# Tilt that restores plane matching in axiotaxy

## Statement

A film plane family of spacing $d_f$ and a substrate plane family of spacing $d_s$ meet at a flat interface. Let $\chi_f$ and $\chi_s$ be the angles between their plane normals and the interface normal. The two families cut the interface in parallel lines of equal period when their normals have the same azimuth about the interface normal and

$$\frac{\sin\chi_f}{d_f}=\frac{\sin\chi_s}{d_s}.$$

With the spacing ratio $r=d_f/d_s$ and the mismatch $\varepsilon=r-1$, the film planes must be tilted against the substrate planes by

$$\delta=\chi_f-\chi_s=\arcsin(r\sin\chi_s)-\chi_s=\varepsilon\tan\chi_s+\tfrac12\varepsilon^2\tan^3\chi_s+O(\varepsilon^3).$$

The series holds at fixed $\chi_s<\pi/2$. A solution exists if and only if $r\sin\chi_s\le 1$.

**Conventions.** Both angles lie between 0 and $\pi/2$, and both normals lean to the same side. Positive $\delta$ means that the film normal leans further from the interface normal. Angles in formulas are in radians. Reciprocal vectors have length $1/d$, without a factor $2\pi$. The planes are undistorted up to the interface.

## Summary of regimes

Write $v=r\sin\chi_s$ and $u=1-v$.

| Regime | Leading result | Factor from the next term |
|---|---|---|
| small mismatch, fixed $\chi_s$ | $\delta=\varepsilon\tan\chi_s$ | $1+\frac12\varepsilon\tan^2\chi_s$ |
| substrate planes nearly parallel to the interface | $\delta=\varepsilon\chi_s$ | $1+\frac16 r(r+1)\chi_s^2$ |
| film spacing much smaller than substrate spacing | $\chi_f=v$ | $1+\frac16v^2$ |
| close to the limit of existence | $\pi/2-\chi_f=\sqrt{2u}$ | $1+\frac1{12}u$ |

A circular grain of diameter $w$ adds a length to the problem. "In register" here means that the two sets of lines slip by at most half a period between any two points of the grain. For $\varepsilon\neq0$, an untilted grain, $\chi_f=\chi_s$, is in register up to the diameter

$$w^*=\frac{d_f}{2\lvert\varepsilon\rvert\sin\chi_s}.$$

Above $w^*$, register requires a tilt.

## Dimensional analysis

The matching condition contains two lengths and two angles. The lengths can enter a relation between angles through their ratio alone, so $\chi_f=F(r,\chi_s)$. Scaling both spacings by one factor leaves the tilt unchanged. Film thickness and grain size do not appear in the condition.

Grain diameter enters once a finite slip is allowed. The new group is $w/d_f$, and the allowed angular errors depend on it. The matched angle itself still depends on $r$ and $\chi_s$ alone.

## Proof of the matching condition

Put the interface at $z=0$ and let a plane normal lie in the $xz$ plane. The planes are

$$x\sin\chi+z\cos\chi=nd,\qquad n\ \text{integer}.$$

At $z=0$ they give lines at $x=nd/\sin\chi$, so the trace period is $d/\sin\chi$. Equating the film and substrate periods gives the condition.

In vector form, each family has a reciprocal vector $\mathbf G$ of length $1/d$ along its normal. Its projection on the interface has length $\sin\chi/d$. Matching means that the projections of $\mathbf G_f$ and $\mathbf G_s$ coincide.

Rotating the film about $\mathbf G_f$ leaves $\mathbf G_f$ unchanged, so it preserves the match. The condition therefore fixes an axis of the film and leaves the rotation about that axis free. This is the fibre axis of axiotaxy, and it is inclined to the interface normal by $\chi_f$.

The sine rises monotonically from 0 to 1 on the allowed range of $\chi_f$. Hence there is one solution for $r\sin\chi_s\le1$ and none otherwise.

## Small and large mismatch

Differentiate $\chi_f=\arcsin[(1+\varepsilon)\sin\chi_s]$ with respect to $\varepsilon$ at fixed $\chi_s$:

$$\frac{d\chi_f}{d\varepsilon}=\frac{\sin\chi_s}{\sqrt{1-v^2}},\qquad
\frac{d^2\chi_f}{d\varepsilon^2}=\frac{v\sin^2\chi_s}{(1-v^2)^{3/2}}.$$

At $\varepsilon=0$, $v=\sin\chi_s$, and the derivatives become $\tan\chi_s$ and $\tan^3\chi_s$. This proves the series. The second term is a fraction $\frac12\varepsilon\tan^2\chi_s$ of the first, so it reaches a chosen fraction $p$ in size at the estimated mismatch

$$\lvert\varepsilon_p\rvert=2p\cot^2\chi_s.$$

For positive mismatch the solution ends at

$$\varepsilon_{\max}=\frac1{\sin\chi_s}-1.$$

There $\chi_f=\pi/2$, and the film planes stand perpendicular to the interface. Near this end set $\theta_f=\pi/2-\chi_f$. Then $\cos\theta_f=1-u$, and

$$u=\frac{\theta_f^2}{2}-\frac{\theta_f^4}{24}+\dots,\qquad
\theta_f=\sqrt{2u}\left(1+\frac{u}{12}+\dots\right).$$

The tilt thus approaches its end value with a square root, and its derivative with respect to $\varepsilon$ diverges.

For $r\to0$ the expansion $\arcsin v=v+v^3/6+\dots$ applies. The film planes then approach the orientation parallel to the interface, since a finely spaced family needs a small inclination to produce a long trace period.

The two leading forms $v$ and $\pi/2-\sqrt{2(1-v)}$ deviate equally from $\arcsin v$ at $v=$ 0.571. This value marks the crossover between the small-ratio and end-point regimes. The corresponding spacing ratio is this value divided by $\sin\chi_s$.

## Small and large substrate angle

For small $\chi_s$ at fixed $r$,

$$\chi_f=r\chi_s+\frac{r^3-r}{6}\chi_s^3+\dots$$

Subtracting $\chi_s$ and using $r^3-r=\varepsilon r(r+1)$ gives the second row of the table. The correction reaches a fraction $p$ at the estimated angle

$$\chi_p=\sqrt{\frac{6p}{r(r+1)}}.$$

At $\chi_s=0$ both families are parallel to the interface. Neither produces a line pattern, and the required tilt vanishes for every $r$.

For steep substrate planes set $\theta_s=\pi/2-\chi_s$. The condition becomes $\cos\theta_f=(1+\varepsilon)\cos\theta_s$. When $\theta_s^2$ and $\lvert\varepsilon\rvert$ are both small, the leading terms give

$$\theta_f^2=\theta_s^2-2\varepsilon.$$

Three cases follow:

- For $\lvert\varepsilon\rvert\ll\theta_s^2/2$, the tilt is $\delta=\varepsilon/\theta_s$, the steep-plane form of $\varepsilon\tan\chi_s$.
- For $\varepsilon<0$ and $\lvert\varepsilon\rvert\gg\theta_s^2/2$, the tilt has size $\sqrt{2\lvert\varepsilon\rvert}$. The leading linear and square-root forms intersect at $\lvert\varepsilon\rvert=2\theta_s^2$.
- For $\varepsilon>0$, matching ends at $\theta_s=\sqrt{2\varepsilon}$ to leading order. Steeper substrate planes have a trace period shorter than $d_f$, the shortest period the film family can produce.

## Grain size and angular tolerance

Let $\Delta\mathbf g$ be the difference between the two projected reciprocal vectors. Across a circular grain the largest slip, counted in periods, is $w\lvert\Delta\mathbf g\rvert$. Register therefore requires $w\lvert\Delta\mathbf g\rvert\le1/2$.

**No tilt.** With $\chi_f=\chi_s$,

$$\lvert\Delta\mathbf g\rvert=\sin\chi_s\left\lvert\frac1{d_s}-\frac1{d_f}\right\rvert=\frac{\lvert\varepsilon\rvert\sin\chi_s}{d_f},$$

which gives $w^*$.

**Error in tilt.** Let the film angle be $\chi_f+\eta$, where $\chi_f$ satisfies the matching condition. At the limit of register,

$$\lvert\sin(\chi_f+\eta)-\sin\chi_f\rvert=\kappa,\qquad \kappa=\frac{d_f}{2w}.$$

Expanding to second order in $\eta$ with $a=\kappa/\cos\chi_f$ gives the limits

$$\lvert\eta_\pm\rvert=a\left(1\pm\tfrac12a\tan\chi_f\right)+O(a^3),$$

where the upper sign belongs to the steeper side. The leading tolerance falls as $1/w$. At $\chi_f=\pi/2$ the linear term vanishes and $1-\cos\eta=\kappa$, so $\lvert\eta\rvert=\sqrt{d_f/w}$ to leading order. The two leading forms are equal at $\cos\chi_f=\frac12\sqrt{d_f/w}$.

**Error in azimuth.** Turning one projected vector by $\varphi$ about the interface normal gives $\lvert\Delta\mathbf g\rvert=2(\sin\chi_s/d_s)\lvert\sin(\varphi/2)\rvert$. For large $w/d_s$ at fixed $\chi_s>0$, the tolerance is

$$\varphi_w=\frac{d_s}{2w\sin\chi_s}.$$

The ratio of the leading tilt tolerance to this azimuth tolerance is $\tan\chi_f$. The crossover lies at $\chi_f=\pi/4$: for steeper film planes, the azimuth is the more tightly fixed angle.

## Facets of a rough interface

When the match holds on the flat interface, $\mathbf G_s-\mathbf G_f$ has no in-plane part. It points along the interface normal and has the component

$$K=\frac{\cos\chi_s}{d_s}-\frac{\cos\chi_f}{d_f}.$$

On a facet inclined by $\psi$ to the mean interface, the projection of this difference has length $\lvert K\sin\psi\rvert$. A circular facet of diameter $w$ is in register if

$$\lvert\sin\psi\rvert\le\frac1{2w\lvert K\rvert}.$$

Inserting the matching condition into $K$ gives

$$K=\frac1{d_s}\left[\cos\chi_s-\sqrt{(1+\varepsilon)^{-2}-\sin^2\chi_s}\right]
=\frac{\varepsilon}{d_s\cos\chi_s}\left[1+\tfrac12\varepsilon(\tan^2\chi_s-2)+\dots\right].$$

For $w\le1/(2\lvert K\rvert)$, facets of every inclination are in register. This crossover diameter grows as $1/\lvert\varepsilon\rvert$ for small mismatch. At $\varepsilon=0$, the vectors $\mathbf G_f$ and $\mathbf G_s$ coincide, and the match survives on facets of every inclination and size. A tilt that compensates a finite mismatch is tied to the interface orientation for which it was calculated.

## Numbers for a model of NiSi on Si(110)

The model has a cubic substrate with a (110) surface and a silicide film with one plane family to be matched to inclined {110} planes. The assumed spacings are $d_s=$ 0.2 nm and $d_f=$ 0.202 nm, which give a mismatch of 1 %. The numerical results belong to this model.

**Substrate geometry.** The normals [110] and [101] satisfy $\cos\chi_s=1/2$, so $\chi_s=\pi/3$, or 60°. The same angle holds for (011) and, with suitable signs of the normals, for $(10\bar1)$ and $(01\bar1)$. These are the four inclined families. Removing the surface-normal part of [101] leaves a vector along $[1\bar12]$, which makes an angle of 35.3° with [001]. By symmetry, the in-plane projections of the four film axes lie at this angle on either side of [001] and of $[00\bar1]$. The sixth family, $(1\bar10)$, is perpendicular to the surface.

**Required tilt.**

| Quantity | Value |
|---|---|
| linear tilt | 0.9924° |
| tilt to second order | 1.007° |
| tilt from the closed form | 1.008° |
| film angle $\chi_f$ | 61.01° |

**Range of mismatch.** At this substrate angle, matching ends at a mismatch of 15.5 %. There the tilt is 30°, whereas the linear law gives 15.4°. For a fraction $p=$ 0.1, the estimate $2p\cot^2\chi_s$ is 6.67 %. The closed form exceeds the linear law by this fraction at a positive mismatch of 5.41 %.

The plot below shows the positive mismatch that a given tilt compensates at the fixed substrate angle $\chi_s=\pi/3$, from the closed form and from the series to first and second order. The three curves start together, but only the closed form levels off at the end of matching, at a mismatch of 15.5 %. Its horizontal tangent there is the square-root end of $\delta(\varepsilon)$, seen with the axes exchanged.

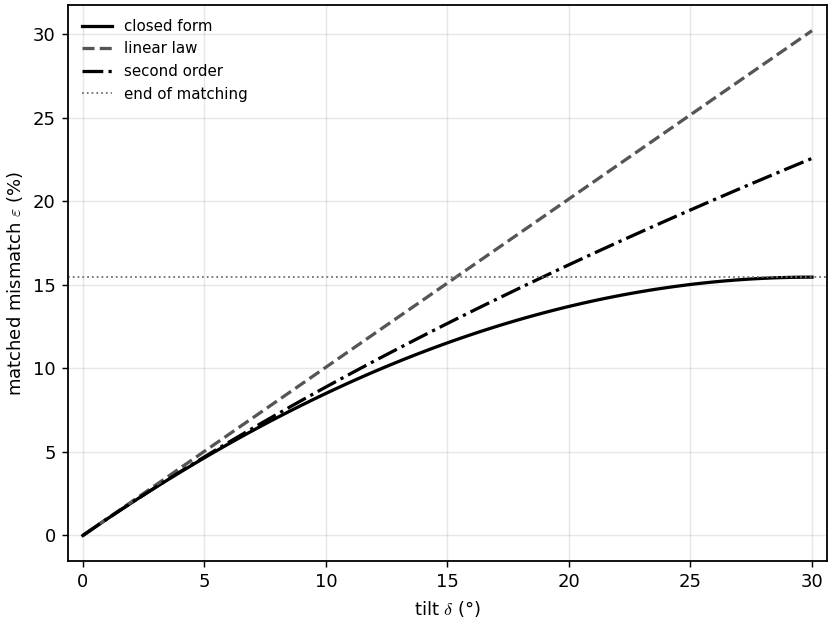

**Range of angle.** With the assumed spacings, substrate planes steeper than 81.9° have no match. The inclined {110} planes lie below this limit, while the perpendicular family lies above it. If the film spacing were instead smaller than $d_s$ by the same fraction, the perpendicular family could be matched with a tilt of size 8.11°.

**Grain size.** The crossover diameter $w^*$ is 11.7 nm. A grain of diameter 100 nm lies above it, and without tilt its slip is 4.29 periods. At the matched angle, its leading tolerances are 0.119° in tilt and 0.0662° in azimuth.

**Facets.** A facet of diameter 100 nm stays in register up to an inclination of 2.85°. Below a diameter of 4.97 nm, every inclination is allowed.

## Temperature scaling

Let $\alpha_f$ be the film expansion coefficient along its plane normal and $\alpha_s$ that of the cubic substrate. Take both spacings as stress-free values. Isotropic expansion leaves $\chi_s$ unchanged. Differentiating $\ln\sin\chi_f=\ln r+\ln\sin\chi_s$ gives

$$\frac{d\chi_f}{dT}=(\alpha_f-\alpha_s)\tan\chi_f.$$

This is the change in the angle required for matching, not a rotation of an existing grain. With constant coefficients, the thermal change of $\ln r$ equals $\lvert\varepsilon\rvert$ in size after a temperature change

$$\Delta T_x=\frac{\lvert\varepsilon\rvert}{\lvert\alpha_f-\alpha_s\rvert}.$$

For silicon the compiled value is $\alpha_s=$ 2.6 ppm/K at 293 K (Kaye and Laby Online). With an assumed $\alpha_f=$ 12 ppm/K and both coefficients held constant, heating by 100 K raises the required film angle by 0.0972°. The scale $\Delta T_x$ is 1060 K in this model.